# Profile control with a move penalty: regimes, crossovers and scaling

## 1. The problem and its conventions

A furnace deposits nitride on wafers along a boat. Five heater zones have adjustable temperature setpoints. After run $k$ the thickness error profile $e_k$ (measured minus target, in nm, one entry per monitor wafer) is known. The controller then changes the setpoints by $\Delta u_k$ (in K) for run $k+1$.

The premises are:

- The response is linear, $e_{k+1}=e_k+B\,\Delta u_k$, and the controller knows the gain matrix $B$ exactly.
- The disturbance is constant, measurement noise is absent, and moves have no hard limits.
- Each move minimises $J=|e_k+B\,\Delta u|^2+\rho\,|\Delta u|^2$ with $\rho>0$.

Here $|\cdot|$ is the Euclidean norm, a sum over wafers or zones without averaging. Hence $B$ has unit nm/K and $\rho$ has unit nm²/K².

Setting the gradient of $J$ to zero gives

$$\Delta u_k=-(B^TB+\rho I)^{-1}B^Te_k .$$

$J$ is strictly convex for $\rho>0$, so this is its unique minimum. Take singular vectors with $Bv_i=s_iu_i$, $B^Tu_i=s_iv_i$ and $s_i>0$. Let $a_i=u_i^Te_0$ be the initial amplitude in mode $i$.

**Predict:** what happens to the error in mode $i$ during one run?

**Answer.** An error $a$ in the mode calls for a move $-a\,s_i/(s_i^2+\rho)$ along $v_i$. This move changes the error by $-a\,s_i^2/(s_i^2+\rho)$. What remains is $f_i a$, with

$$f_i=\frac{\rho}{s_i^2+\rho},\qquad a_{i,n}=f_i^{\,n}a_i .$$

The part $e_\perp$ outside the range of $B$ satisfies $B^Te_\perp=0$, so it causes no move. Nor can any other sequence of moves change it, because every correction $B\,\Delta u$ lies in the range. The full result is

$$|e_n|^2=|e_\perp|^2+\sum_i f_i^{2n}a_i^2 .$$

## 2. Dimensional analysis

Treat length and temperature as independent dimensions. One mode involves $a_{i,n}$ and $a_i$ (nm), $s_i$ (nm/K), $\rho$ (nm²/K²) and the pure number $n$.

**Predict:** how many dimensionless groups are there?

**Answer.** Five quantities and two dimensions leave three groups: $a_{i,n}/a_i$, $n$ and

$$r_i=\frac{\rho}{s_i^2}.$$

The solution is $a_{i,n}/a_i=(1+1/r_i)^{-n}$. Doubling every gain therefore has the same effect on convergence as dividing $\rho$ by four. The crossover is at $r_i=1$, or $s_i=\sqrt\rho$, where one run removes half of the error.

## 3. Small and large penalty

Expanding $f=r/(1+r)$ on either side of the crossover gives

$$f=r-r^2+\dots\quad(r\ll1),\qquad f=1-\frac1r+\frac1{r^2}-\dots\quad(r\gg1).$$

Let $q<1$ be the fraction of a mode's initial error that may remain. Solving $f^{\,n}=q$ gives

$$n_q=\frac{\ln(1/q)}{\ln(1+1/r)} ,$$

and the number of runs needed is $n_q$ rounded up to an integer.

**Predict:** for a large penalty, does $n_q$ grow like $\ln r$, $\sqrt r$ or $r$?

**Answer.** It grows like $r$. The expansion $\ln(1+1/r)=1/r-1/(2r^2)+1/(3r^3)-\dots$ has the reciprocal

$$\frac{n_q}{\ln(1/q)}=r+\frac12-\frac1{12r}+\dots\qquad(r\gg1).$$

For a small penalty put $\Lambda=\ln(1/r)$. Then $\ln(1+1/r)=\Lambda+\ln(1+r)$, and

$$\frac{n_q}{\ln(1/q)}=\frac1\Lambda-\frac{r}{\Lambda^2}+\dots\qquad(r\ll1).$$

The run number has its own crossover when $r\gg1$. Since $n\ln(1+1/r)=n/r-n/(2r^2)+\dots$, at fixed $n/r$

$$f^{\,n}=e^{-n/r}\left(1+\frac{n}{2r^2}+\dots\right).$$

For $n\ll r$ the removed fraction is $n/r$ to leading order. The exponential decay becomes appreciable at $n\sim r$.

## 4. What the penalty does to the moves

The first move in mode $i$ has size $|a_i|\,s_i/(s_i^2+\rho)$. Its limits with leading corrections are

$$\frac{|a_i|s_i}{\rho}\left(1-\frac{s_i^2}{\rho}\right)\ (s_i\ll\sqrt\rho),\qquad \frac{|a_i|}{s_i}\left(1-\frac{\rho}{s_i^2}\right)\ (s_i\gg\sqrt\rho).$$

**Predict:** at fixed $a_i$ and $\rho$, which gain produces the largest first move?

**Answer.** The crossover gain $s_i=\sqrt\rho$ does. From $(s_i-\sqrt\rho)^2\ge0$ follows $s_i/(s_i^2+\rho)\le1/(2\sqrt\rho)$. Summing the squares over the modes gives

$$|\Delta u_0|\le\frac{|e_\parallel|}{2\sqrt\rho},$$

where $e_\parallel$ is the part of $e_0$ in the range of $B$.

**Predict:** does a larger penalty also reduce the total setpoint change after many runs?

**Answer.** No. The geometric series gives

$$-\frac{a_is_i}{s_i^2+\rho}\sum_{k=0}^{\infty}f_i^{\,k}=-\frac{a_i}{s_i}.$$

The penalty spreads this total over more runs and leaves its value unchanged.

## 5. A five-zone furnace model

Place $p$ monitor wafers in each zone. Raising one zone by 1 K changes the thickness by $g$ on its own wafers and by $\kappa g$ on those of each adjacent zone. Other zones do not respond. With $T$ the $5\times5$ matrix having 1 on the diagonal and $\kappa$ beside it, each row of $gT$ appears $p$ times in $B$, and $B^TB=pg^2T^2$.

The vectors with components $\sin(m\pi j/6)$, $j=1,\dots,5$, vanish at $j=0$ and $j=6$. Their neighbour sums are $2\cos(m\pi/6)$ times the central component. They are therefore eigenvectors of $T$, with eigenvalues

$$\lambda_m=1+2\kappa\cos\frac{m\pi}{6},\qquad m=1,\dots,5 .$$

For $0\le\kappa<1/\sqrt3$ all five are positive, and

$$s_m=g\sqrt p\,\lambda_m,\qquad r_m=\frac{R}{\lambda_m^2},\qquad R=\frac{\rho}{pg^2}.$$

The range of $B$ then consists of all profiles that are uniform within each zone. Thickness differences between wafers of the same zone form $e_\perp$.

**Predict:** which mode becomes slow when the zones overlap more strongly?

**Answer.** Mode 5, whose pattern alternates in sign from zone to zone, because neighbouring heaters cancel each other's effect. Its eigenvalue is $\lambda_5=\delta=1-\sqrt3\,\kappa$.

**Weak overlap.** Expanding $f_m=R/(\lambda_m^2+R)$ about $\kappa=0$ gives

$$f_m=\frac{R}{1+R}-\frac{4\kappa R}{(1+R)^2}\cos\frac{m\pi}{6}+\dots$$

All modes start with the same factor. Mode 3 has $\lambda_3=1$ and keeps that factor at every $\kappa$.

**Strong overlap.** As $\delta\to0$ at fixed $R$,

$$f_5=1-\frac{\delta^2}{R}+\dots,\qquad \frac{n_q}{\ln(1/q)}=\frac{R}{\delta^2}+\frac12-\dots$$

At $\delta=0$ mode 5 leaves the range of $B$ and joins the uncorrectable part.

**Crossover.** The condition $\delta=\sqrt R$ gives $\kappa_\times=(1-\sqrt R)/\sqrt3$, which lies between 0 and $1/\sqrt3$ for $0<R<1$.

The remaining parameters act through $R$:

| Change, others fixed | Effect on $R$ | Limit of $f_m$ for $\lambda_m>0$ |
|---|---|---|
| $\rho\to0$ | proportional to $\rho$ | $\rho/(pg^2\lambda_m^2)\to0$ |
| $\rho\to\infty$ | proportional to $\rho$ | $1-pg^2\lambda_m^2/\rho\to1$ |
| $g\to0$ | proportional to $1/g^2$ | $1-pg^2\lambda_m^2/\rho\to1$ |
| $g\to\infty$ | proportional to $1/g^2$ | $\rho/(pg^2\lambda_m^2)\to0$ |
| larger $p$ | proportional to $1/p$ | approaches $\rho/(pg^2\lambda_m^2)$ |

The last row follows from the unaveraged sum in $J$. Keeping the same convergence with more monitors per zone requires $\rho\propto p$.

## 6. Numbers for the model

Take $p=2$, an assumed gain $g=$ 1 nm/K and an assumed overlap $\kappa=$ 0.45. The controller uses $\rho=$ 0.5 nm²/K², so $R=$ 0.250. The allowed remaining fraction is $q=$ 0.1.

**Predict:** the overlap crossover is at $\kappa_\times=$ 0.289. On which side is mode 5?

**Answer.** The assumed overlap is larger, so mode 5 is in the slow regime. The other four modes have $r_m<1$.

The overlap $\kappa$ is varied in the plot of the five factors $f_m$, with $R=$ 0.250 held fixed. All modes start from the same factor; with growing overlap modes 1 and 2 become faster, mode 3 stays unchanged, and modes 4 and 5 become slower. Mode 5 rises most steeply, passing $f_5=1/2$ at $\kappa_\times$ and reaching 0.837 at the assumed overlap.

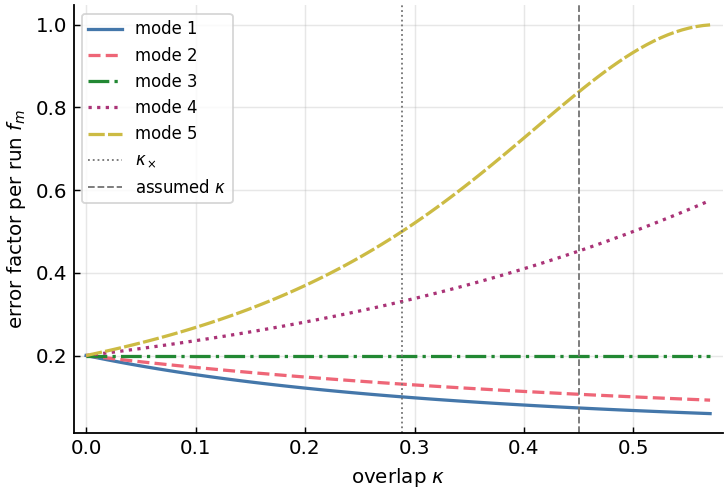

| Mode $m$ | $s_m$ (nm/K) | $r_m$ | $f_m$ | $n_q$ | Runs needed |
|---|---|---|---|---|---|
| 1 | 2.52 | 0.0790 | 0.0732 | 0.881 | 1 |
| 2 | 2.05 | 0.119 | 0.106 | 1.03 | 2 |
| 3 | 1.41 | 0.250 | 0.200 | 1.43 | 2 |
| 4 | 0.778 | 0.826 | 0.452 | 2.90 | 3 |
| 5 | 0.312 | 5.14 | 0.837 | 12.9 | 13 |

For mode 5 the large-$r$ form $(r+\frac12)\ln(1/q)$ gives 12.98, against 12.95 from the full formula. For mode 1 the small-$r$ form with its correction gives 0.8787, against 0.8806.

Now take this initial error profile, in nm:

| Wafer | Zone 1 | Zone 2 | Zone 3 | Zone 4 | Zone 5 |
|---|---|---|---|---|---|
| first | 3.1 | 1.2 | -0.6 | 0.9 | -1.8 |
| second | 2.5 | 0.8 | -0.4 | 1.5 | -2.6 |

**Predict:** does the root-mean-square error tend to zero?

**Answer.** No. The within-zone differences leave a floor of $|e_\perp|/\sqrt{10}=$ 0.279 nm.

| Corrections made, $n$ | Root-mean-square error (nm) |
|---|---|
| 0 | 1.78 |
| 1 | 0.761 |
| 3 | 0.437 |
| 6 | 0.336 |
| 12 | 0.287 |

For $0<\kappa<1/\sqrt3$, $\lambda_5$ is the smallest of the five positive eigenvalues, so mode 5 has the largest factor. If $a_5$ and $e_\perp$ are nonzero, the late approach to the floor is therefore

$$|e_n|=|e_\perp|+\frac{a_5^2f_5^{2n}}{2|e_\perp|}+\dots$$

The amplitude of mode 5 equals the floor norm at

$$n_\times=\frac{\ln(|a_5|/|e_\perp|)}{\ln(1/f_5)},$$

which is 3.74 runs here. The first move has norm 3.20 K, below its bound of 3.92 K.

## 7. Choose the penalty yourself

**Predict:** mode 5 must fall to the fraction $q$ in 5 runs. Should $\rho$ go up or down, and what happens to the first move?

**Answer.** Setting $f_5^{\,N}=q$ and solving for the penalty gives

$$\rho=\frac{s_5^2}{q^{-1/N}-1}.$$

With $N=$ 5 this is 0.166 nm²/K², below the original setting. The first move grows to a norm of 4.59 K. The floor stays at 0.279 nm, since $e_\perp$ does not depend on $\rho$.